# Why does the fluctuation Hall conductivity need particle-hole asymmetry?

**Question**

Just above $T_c$, time-dependent Ginzburg-Landau (TDGL) theory gives a two-dimensional superconductor the extra conductivity $e^2/(16\hbar d\,\epsilon)$, with $\epsilon=\ln(T/T_c)$. The fluctuating pairs are charged, so I expected the Lorentz force to give them a Hall conductivity as well. Yet I read that it vanishes unless the relaxation constant $\gamma$ is complex, and that gauge invariance ties $\operatorname{Im}\gamma$ to $dT_c/d\mu$. How are these statements derived, with all factors and signs? And what would they imply for a comparison of underdoped with overdoped La$_{2-x}$Sr$_x$CuO$_4$?

**Answer**

For real $\gamma$ the current carried by a fluctuation decays without turning, even in a magnetic field. The turning rate is proportional to $\operatorname{Im}\gamma/|\gamma|^2$. Both facts follow from the equation for the correlation function of the order parameter, which can be solved to first order in the electric field.

## Premises and conventions

I use SI units, with $e>0$ and pair charge $q=-2e$. The chemical potential $\mu$ is that of the electrons. The magnetic field $B\hat z$ is uniform and perpendicular to the layer, and the electric field $\mathbf E$ is uniform, static and in the plane. The conductivity is defined by $j_i=\sigma_{ij}E_j$. In this convention ordinary positive carriers have $\sigma_{xy}>0$ for $B>0$: a field $E_y$ drives them along $+y$, and the Lorentz force deflects them toward $+x$.

**1. Gaussian fluctuations in two dimensions.** The order parameter $\Psi(x,y)$ is uniform across a layer of thickness $d$. For a stack of uncoupled layers, $d$ is the repeat distance. The quartic term is dropped, so the free energy of one layer is

$$
F=\int d^2r\,\Psi^*H\Psi,\qquad H=a_0\epsilon+\frac{\boldsymbol\Pi^2}{2m},\qquad \boldsymbol\Pi=-i\hbar\nabla-q\mathbf A. \tag{1}
$$

Here $a_0>0$ is an energy, and the coherence length $\xi$ is defined by $a_0=\hbar^2/(2m\xi^2)$. I take $0<\epsilon\ll1$ and set $T=T_c$ in every coefficient other than $\epsilon$. The current is the one that follows from $-\delta F/\delta\mathbf A$.

**2. Gauge-invariant relaxation.** The equation of motion is of first order in time and contains no fields besides $\Psi$, the potentials $\mathbf A$ and $\varphi$, and a noise $\zeta$. It keeps its form under

$$
\mathbf A\to\mathbf A+\nabla\chi,\qquad \varphi\to\varphi-\partial_t\chi,\qquad \Psi\to e^{iq\chi/\hbar}\Psi,
$$

with $\zeta$ transforming like $\Psi$. The derivative $\partial_t\Psi$ then acquires an extra term $(iq/\hbar)(\partial_t\chi)\Psi$, which is cancelled by the change of $(iq/\hbar)\varphi\Psi$. The two must therefore appear together:

$$
\gamma D_t\Psi=-H\Psi+\zeta,\qquad D_t=\partial_t+\frac{iq\varphi}{\hbar}. \tag{2}
$$

I write $\gamma=\gamma_1+i\gamma_2$ with $\gamma_1>0$, and $\eta=\gamma_2/\gamma_1$.

**3. Thermal noise.** The noise is Gaussian and white, with zero mean and

$$
\langle\zeta(\mathbf r,t)\zeta^*(\mathbf r',t')\rangle=2\gamma_1k_BT\,\delta(\mathbf r-\mathbf r')\,\delta(t-t'). \tag{3}
$$

Step 2 shows that this strength reproduces thermal equilibrium.

**4. Weak-coupling damping.** The real part $\gamma_1$ is taken from the weak-coupling BCS pair kernel without pair breaking. For a uniform $\Psi\propto e^{-i\omega t}$ with $\hbar|\omega|\ll k_BT_c$, this kernel, divided by $a_0$, is

$$
\epsilon+\psi\!\left(\frac12-\frac{i\hbar\omega}{4\pi k_BT_c}\right)-\psi\!\left(\frac12\right)\simeq\epsilon-i\omega\,\frac{\pi\hbar}{8k_BT_c},
$$

where $\psi$ is the digamma function and $\psi'(1/2)=\pi^2/2$. Comparison with the damping term $-i\omega\gamma_1$ of Eq. (2) gives

$$
\frac{\gamma_1}{a_0}=\frac{\pi\hbar}{8k_BT_c}. \tag{4}
$$

**5. Local chemical potential.** A static, uniform potential $\varphi$ raises the energy of each electron by $q\varphi/2$. I assume that its non-dissipative effect on a time-independent $\Psi$ is the corresponding replacement $\mu\to\mu-q\varphi/2$ in the free energy, where $T_c(\mu)$ is a smooth function.

## Step 1: gauge invariance fixes the imaginary part

Separate Eq. (2) as

$$
\gamma_1D_t\Psi+\left[\,i\gamma_2D_t+H\,\right]\Psi=\zeta .
$$

With respect to integration over space and time, $D_t$ is anti-Hermitian, while $iD_t$ and $H$ are Hermitian. The bracket thus derives from a real action and is the non-dissipative part of the equation. On a uniform, time-independent $\Psi$ at $\mathbf A=0$ it reduces to

$$
a_0\epsilon-\frac{\gamma_2\,q\varphi}{\hbar}.
$$

Premise 5 gives a second expression for the same quantity. To first order in $\varphi$,

$$
a_0\ln\frac{T}{T_c(\mu-q\varphi/2)}=a_0\epsilon+a_0\,\frac{q\varphi}{2}\,\frac{d\ln T_c}{d\mu}.
$$

A dependence of $a_0$ on $\mu$ would add a term proportional to $\epsilon$, which vanishes at $T_c$, where $\gamma$ is evaluated. Equating the coefficients of $\varphi$ gives

$$
\gamma_2=-\frac{\hbar a_0}{2}\,\frac{d\ln T_c}{d\mu}. \tag{5}
$$

So a $\mu$-dependent $T_c$ puts a real term proportional to $\varphi$ into the equation, and gauge invariance requires that term to be accompanied by $i\partial_t$. Dividing by Eq. (4) removes the normalization $a_0$:

$$
\boxed{\;\eta=\frac{\operatorname{Im}\gamma}{\operatorname{Re}\gamma}=-\frac{4k_BT_c}{\pi}\,\frac{d\ln T_c}{d\mu}\;} \tag{6}
$$

If the electron system is particle-hole symmetric about some $\mu_0$, then $T_c$ is an even function of $\mu-\mu_0$. Its derivative vanishes at $\mu_0$, and $\gamma$ is real there.

## Step 2: linear response of the fluctuations

Choose a static $\mathbf A$ and $\varphi=-\mathbf E\cdot\mathbf r$, and write $U=q\varphi$. Equation (2) becomes

$$
\partial_t\Psi=-L\Psi+\frac{\zeta}{\gamma},\qquad L=\frac{H}{\gamma}+\frac{iU}{\hbar}.
$$

Regard the equal-time correlation function $\rho(\mathbf r,\mathbf r')=\langle\Psi(\mathbf r)\Psi^*(\mathbf r')\rangle$ as an operator. In a time $dt$ the deterministic part changes it by $-(L\rho+\rho L^\dagger)\,dt$. The noise increment is independent of the earlier $\Psi$, so by Eq. (3) it adds $2\gamma_1k_BT\,dt/|\gamma|^2$ times the unit operator. The stationary state therefore obeys

$$
\frac{H\rho}{\gamma}+\frac{\rho H}{\gamma^*}+\frac{i}{\hbar}[U,\rho]=\frac{2\gamma_1k_BT}{|\gamma|^2}. \tag{7}
$$

Because $1/\gamma+1/\gamma^*=2\gamma_1/|\gamma|^2$, the solution at $\mathbf E=0$ is

$$
\rho_0=k_BT\,H^{-1}.
$$

This is equipartition for the weight $e^{-F/k_BT}$, which confirms the noise strength. The equilibrium state does not depend on $\gamma$.

Now put $\rho=\rho_0+\rho_1$, with $\rho_1$ of first order in $\mathbf E$. Define the velocity operator

$$
\mathbf v=\frac{\boldsymbol\Pi}{m}=\frac{i}{\hbar}[H,\mathbf r],
$$

so that $[H,U]=i\hbar q\,\mathbf E\cdot\mathbf v$. With the identity $[U,H^{-1}]=H^{-1}[H,U]H^{-1}$, the first-order part of Eq. (7) is

$$
\frac{H\rho_1}{\gamma}+\frac{\rho_1H}{\gamma^*}=-\frac{i}{\hbar}[U,\rho_0]=qk_BT\,H^{-1}(\mathbf E\cdot\mathbf v)H^{-1}.
$$

In an eigenbasis of $H$, with eigenvalues $\lambda_n$, the left side multiplies the element $(\rho_1)_{ln}$ by $\lambda_l/\gamma+\lambda_n/\gamma^*$. Hence

$$
(\rho_1)_{ln}=\frac{qk_BT\,|\gamma|^2\,(\mathbf E\cdot\mathbf v)_{ln}}{\lambda_l\lambda_n\,(\gamma^*\lambda_l+\gamma\lambda_n)}. \tag{8}
$$

Since $\partial H/\partial\mathbf A=-q\mathbf v$, the current density averaged over a layer of area $S$ is $\mathbf j=q\operatorname{Tr}(\mathbf v\rho)/(Sd)$. The part $\rho_0$ contributes nothing, because $\mathbf v$ has no matrix elements within a Landau level, as Step 3 shows. Inserting Eq. (8) gives

$$
\sigma_{ij}=\frac{q^2k_BT\,|\gamma|^2}{Sd}\sum_{n,l}\frac{(v_i)_{nl}\,(v_j)_{ln}}{\lambda_l\lambda_n\,(\gamma^*\lambda_l+\gamma\lambda_n)}, \tag{9}
$$

where the sum runs over all states, degenerate ones included.

## Step 3: Landau levels

Define the reduced field and its sign by

$$
h=\frac{2e|B|\xi^2}{\hbar},\qquad s=\operatorname{sgn}(qB).
$$

The kinetic momenta satisfy $[\Pi_x,\Pi_y]=i\hbar qB$. The operator $b=(\Pi_x+is\Pi_y)/\sqrt{2\hbar|qB|}$ therefore obeys $[b,b^\dagger]=1$, and

$$
\lambda_n=a_0\left[\epsilon+(2n+1)h\right],\qquad n=0,1,2,\dots
$$

Each level holds $|qB|/(2\pi\hbar)=h/(2\pi\xi^2)$ states per unit area. The velocities are

$$
v_x=v_0\,(b+b^\dagger),\qquad v_y=-is\,v_0\,(b-b^\dagger),\qquad v_0^2=\frac{\hbar|qB|}{2m^2}=\frac{2a_0^2\xi^2h}{\hbar^2}.
$$

They connect neighbouring levels and leave the degeneracy label unchanged. The product of $v_0^2$ and the number of states per area is $a_0^2h^2/(\pi\hbar^2)$.

Label each pair of neighbours by $k=1,2,\dots$, with $n=k-1$ and $l=k$, and define

$$
u_k=\epsilon+2hk .
$$

Then $\lambda_{k-1}=a_0(u_k-h)$ and $\lambda_k=a_0(u_k+h)$. Using $\langle k|b^\dagger|k-1\rangle=\sqrt k$, the ingredients of Eq. (9) are

$$
(v_x)_{k-1,k}(v_x)_{k,k-1}=kv_0^2,\qquad (v_x)_{k-1,k}(v_y)_{k,k-1}=is\,kv_0^2,
$$

$$
\lambda_k\lambda_{k-1}=a_0^2(u_k^2-h^2),\qquad \gamma^*\lambda_k+\gamma\lambda_{k-1}=2a_0\gamma_1(u_k-i\eta h). \tag{10}
$$

The term with $n$ and $l$ interchanged is the complex conjugate, so each pair contributes twice a real part. The two real parts needed are

$$
\operatorname{Re}\frac{1}{u_k-i\eta h}=\frac{u_k}{u_k^2+\eta^2h^2},\qquad \operatorname{Re}\frac{is}{u_k-i\eta h}=-\frac{s\eta h}{u_k^2+\eta^2h^2}.
$$

Collecting the factors gives

$$
\sigma_{xx}=\sigma_0\,h^2\sum_{k=1}^\infty\frac{k\,u_k}{(u_k^2-h^2)(u_k^2+\eta^2h^2)}, \tag{11}
$$

$$
\sigma_{xy}=-s\,\eta\,\sigma_0\,h^3\sum_{k=1}^\infty\frac{k}{(u_k^2-h^2)(u_k^2+\eta^2h^2)}. \tag{12}
$$

With Eq. (4), $q^2=4e^2$ and $T=T_c$, the common prefactor is

$$
\sigma_0=\frac{q^2k_BT\,\gamma_1(1+\eta^2)}{\pi\hbar^2a_0d}=\frac{e^2}{2\hbar d}\,(1+\eta^2).
$$

The terms of the two sums fall off as $k^{-2}$ and $k^{-3}$, so both converge without a cutoff.

## Step 4: why a real relaxation constant gives no Hall current

Every term in the sum of Eq. (12) is positive. At any nonzero field, therefore, **$\sigma_{xy}$ vanishes if and only if $\gamma$ is real**, and otherwise it has the sign of $-s\eta$.

Equation (10) shows the mechanism. The current is carried by the elements $\rho_{k,k-1}$ and their conjugates. Once the electric field is switched off, such an element evolves as

$$
\rho_{k,k-1}(t)\propto\exp\!\left[-\frac{2a_0\gamma_1}{|\gamma|^2}\,(u_k-i\eta h)\,t\right].
$$

Its phase sets the direction of its current in the plane, because $v_x+isv_y=2v_0b$. That direction turns at a rate of magnitude $2a_0h|\gamma_2|/|\gamma|^2$. For $\gamma_2=0$ the magnetic field changes the decay rates, but the current stays along the direction in which it was driven.

The result does not depend on whether one speaks of electrons or holes. The complex conjugate of Eq. (2) is the same equation for $\Psi^*$, with $q\to-q$ and $\gamma\to\gamma^*$. Both $s$ and $\eta$ change sign, and Eq. (12) is unchanged. Equation (6) keeps its form too, since the chemical potential of holes is $-\mu$.

## Step 5: weak field

For $h\ll\epsilon$ and $|\eta|h\ll\epsilon$, expand the common denominator:

$$
\frac{1}{(u_k^2-h^2)(u_k^2+\eta^2h^2)}=\frac{1}{u_k^4}+\frac{(1-\eta^2)h^2}{u_k^6}+\dots
$$

The remaining sums follow from the Euler-Maclaurin formula. The function $k/u_k^r$ vanishes at $k=0$ and has slope $\epsilon^{-r}$ there, so for $r>2$

$$
\sum_{k=1}^\infty\frac{k}{u_k^r}=\int_0^\infty\frac{k\,dk}{(\epsilon+2hk)^r}-\frac{1}{12\,\epsilon^r}+\dots=\frac{1}{4h^2(r-1)(r-2)\,\epsilon^{r-2}}-\frac{1}{12\,\epsilon^r}+\dots
$$

Equation (11) needs $r=3$ and $r=5$, and its sum becomes

$$
\frac{1}{8h^2\epsilon}-\frac{1}{12\epsilon^3}+\frac{1-\eta^2}{48\epsilon^3}+\dots
$$

Equation (12) needs $r=4$ and $r=6$, and its sum becomes

$$
\frac{1}{24h^2\epsilon^2}-\frac{1}{12\epsilon^4}+\frac{1-\eta^2}{80\epsilon^4}+\dots
$$

Multiplying by the prefactors gives

$$
\sigma_{xx}=\frac{e^2(1+\eta^2)}{16\hbar d\,\epsilon}\left[1-\frac{3+\eta^2}{6}\,\frac{h^2}{\epsilon^2}+\dots\right], \tag{13}
$$

$$
\sigma_{xy}=-s\,\eta\,\frac{e^2(1+\eta^2)}{48\hbar d}\,\frac{h}{\epsilon^2}\left[1-\frac{17+3\eta^2}{10}\,\frac{h^2}{\epsilon^2}+\dots\right]. \tag{14}
$$

For $|\eta|\ll1$, the leading term of Eq. (13) is the conductivity $e^2/(16\hbar d\,\epsilon)$ quoted in the question. The leading term of Eq. (14) is

$$
\boxed{\;\sigma_{xy}=-\operatorname{sgn}(qB)\,\frac{e^2}{48\hbar d}\,\frac{\operatorname{Im}\gamma}{\operatorname{Re}\gamma}\,\frac{h}{\epsilon^2}\;} \tag{15}
$$

Inserting Eq. (6) and $sh=-2eB\xi^2/\hbar$ expresses this through the slope of $T_c$:

$$
\sigma_{xy}=-\frac{e^3\xi^2B}{6\pi\hbar^2d\,\epsilon^2}\;k_B\frac{dT_c}{d\mu}. \tag{16}
$$

Equations (15) and (16) hold under premises 1 to 5 with $h\ll\epsilon\ll1$ and $|\eta|\ll1$. They give the contribution of the fluctuating order parameter to the Hall conductivity. It grows as $\epsilon^{-2}$, one power faster than the longitudinal contribution, and the ratio of the two is

$$
\frac{\sigma_{xy}}{\sigma_{xx}}=-\frac{s\,\eta\,h}{3\epsilon}. \tag{17}
$$

The sign is hole-like when adding holes, which lowers $\mu$, raises $T_c$. It is electron-like when adding electrons raises $T_c$.

## Numerical illustration: underdoped versus overdoped

For the comparison you ask about, take a model hole-doped layered superconductor whose hole concentration $p$ plays the role of $x$ in La$_{2-x}$Sr$_x$CuO$_4$. All its parameters are assumed, so the results belong to the model and are not data on the compound.

Assume a parabolic dome and a chemical potential that falls linearly as holes are added:

$$
T_c(p)=T_{\max}\left[1-\frac{(p-p_0)^2}{w^2}\right],\qquad \frac{d\mu}{dp}=-W .
$$

Assume also that doping changes $T_c$ through $\mu$ alone. Then $dT_c/d\mu=-(1/W)\,dT_c/dp$, and Eq. (6) becomes

$$
\eta=\frac{4k_B}{\pi W}\,\frac{dT_c}{dp},\qquad \frac{dT_c}{dp}=-\frac{2T_{\max}(p-p_0)}{w^2}.
$$

The assumed values are $T_{\max}$ = 40 K, $p_0$ = 0.15, $w$ = 0.1 and $W$ = 1 eV. The layers are uncoupled, with an assumed repeat distance $d$ = 0.7 nm and an assumed coherence length $\xi$ = 3 nm at both dopings.

Compare two dopings placed symmetrically about $p_0$, each at $\epsilon$ = 0.05 in a field $B$ = 0.1 T along $+z$. The reduced field is $h$ = 0.00273, so $h/\epsilon$ = 0.0547.

| Quantity | Underdoped | Overdoped |
|---|---|---|
| $p$ | 0.10 | 0.20 |
| $T_c$ (K) | 30 | 30 |
| $dT_c/dp$ (K) | 400 | −400 |
| $\eta$, Eq. (6) | 0.0439 | −0.0439 |
| $\sigma_{xx}=e^2/(16\hbar d\,\epsilon)$ (S/m) | 4.35 × 10⁵ | 4.35 × 10⁵ |
| $\sigma_{xy}$, Eq. (16) (S/m) | 348 | −348 |
| $\sigma_{xy}$, full sum of Eq. (12) (S/m) | 347 | −347 |

The weak-field formula differs from the full sum by 0.31 percent, and the ratio in Eq. (17) has magnitude 8.00 × 10⁻⁴. The two model samples have the same $T_c$ and the same longitudinal fluctuation conductivity, but opposite fluctuation Hall conductivities. The model's $\sigma_{xy}$ is hole-like on the underdoped side, passes through zero at the top of the dome, where $dT_c/d\mu=0$, and is electron-like on the overdoped side.

The mirror symmetry between the two samples holds at every field, as the curves of $\sigma_{xy}$ against $B$ show for $p$ = 0.10 and $p$ = 0.20 at fixed $\epsilon$ = 0.05. The straight lines of Eq. (16) follow the full sum of Eq. (12) only while $h\ll\epsilon$. The full sum then falls below them in magnitude and levels off near $h=\epsilon$, which corresponds to $B$ = 1.8 T.

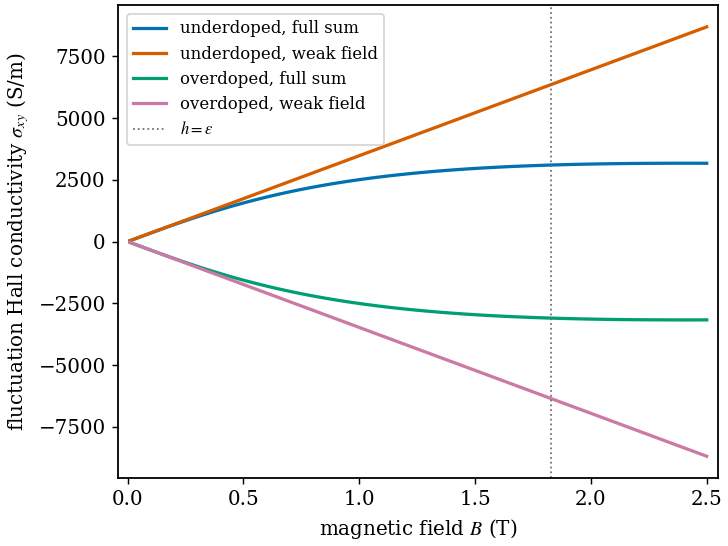

